A spin 1/2 sits in a field of strength $\omega_1$ that rotates at frequency $\omega$. Over one turn, $T=2\pi/\omega$, its propagator is $e^{-iT\bar H}$, and the norm of $T\bar H$ is half the net rotation angle, followed continuously from zero field. There are three shortcuts to that norm: the first non-zero Magnus term $\bar H^{(1)}$, the sum of the terms up to $\bar H^{(3)}$, and a strong-field formula. At what field should you hand over from the Magnus term to the strong-field formula?

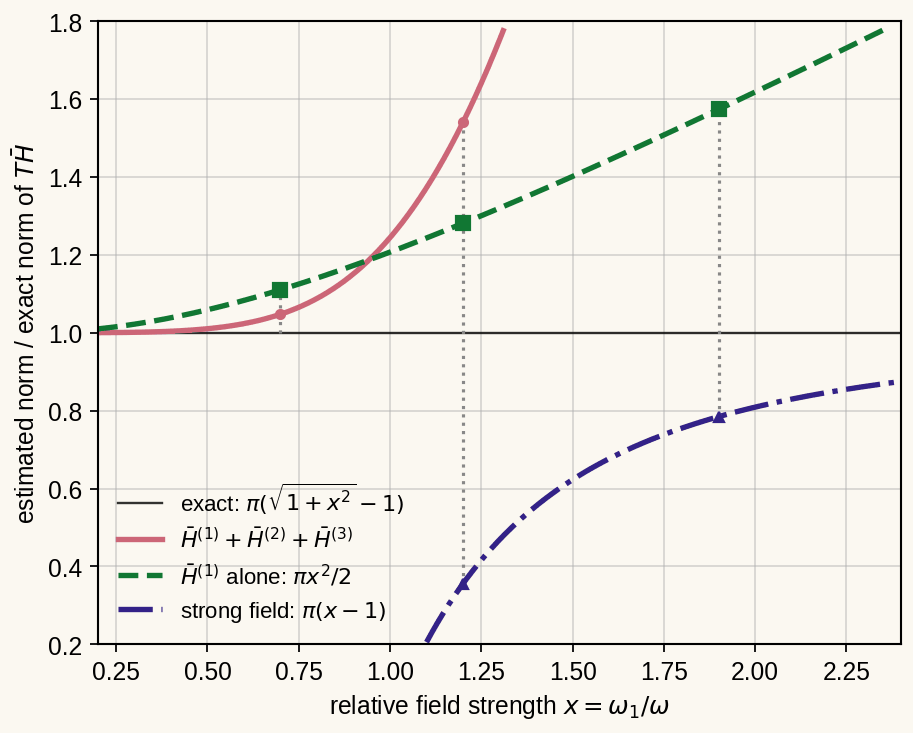

Each curve is an analytic estimate divided by the exact norm, so its vertical distance from the black line is its relative error. The green dashed curve lies above that line and the dark blue one below it. They are equally good where these distances match, which means where the two heights add up to 2.

**Readings.** The vertical grid line at $x=1.50$ is close to the balance point. There I read

- green: $1.40\pm0.01$
- dark blue: $0.62\pm0.01$

The sum is $2.02$, so the balance point lies slightly to the left.

**Correction.** With $q=\sqrt{1+x^2}$, the green ratio simplifies to $(q+1)/2$, because $x^2=(q-1)(q+1)$. Its slope at $x=1.50$ is $x/2q=0.42$. Differentiating the dark blue ratio, $(x-1)/(q-1)$, gives $0.60$ at the same place. The sum of the heights therefore changes by $1.02$ per unit of $x$, and the shift is

$$\Delta x=-\frac{0.02}{1.02}\approx-0.02 .$$

If both readings are off by $0.01$ in the same direction, the sum is off by $0.02$, which moves the answer by another $0.02$. Hence

$$x_\text{switch}=1.48\pm0.02 .$$

For a field rotating at 10 kHz, the handover comes at $\omega_1/2\pi=14.8\pm0.2$ kHz. It is an expensive place to be: both formulas miss the norm by nearly 40%, in opposite directions. Their plain average is exact there, since equal and opposite errors cancel.

**The other boundary.** The lower end of green's range needs no calculation. Follow the salmon curve up to its crossing with green and read the field below it. Between that field and $x_\text{switch}$, a single Magnus term gives the best norm of the three.

The crossing lies to the left of $x=1$, where the Magnus series for this problem stops converging. So the three-term sum loses its lead while the full series still converges. Convergence promises that enough terms will succeed; it does not promise that three beat one.

**What green wins.** The norm measures how far the spin turns, but not about which axis. At $x=1$, where green is already the closer curve, the operators in units of $\pi$ are

| | $\sigma_x$ part | $\sigma_z$ part |
|---|---:|---:|
| exact | 0.293 | −0.293 |
| $\bar H^{(1)}$ alone | 0 | −0.500 |
| three terms | 0.500 | −0.125 |

The single term has no transverse part at all. Its distance from the exact operator is $\sqrt{0.293^2+0.207^2}\,\pi\approx1.13$ rad, against $\sqrt{0.207^2+0.168^2}\,\pi\approx0.84$ rad for the three-term sum. The ranking reverses.

The choice therefore depends on what you need. For the rotation angle alone, use three terms up to the salmon–green crossing, one term from there to $x\approx1.48$, and the strong-field formula beyond. If the axis matters too, keep the three-term sum past the crossing, at least as far as $x=1$.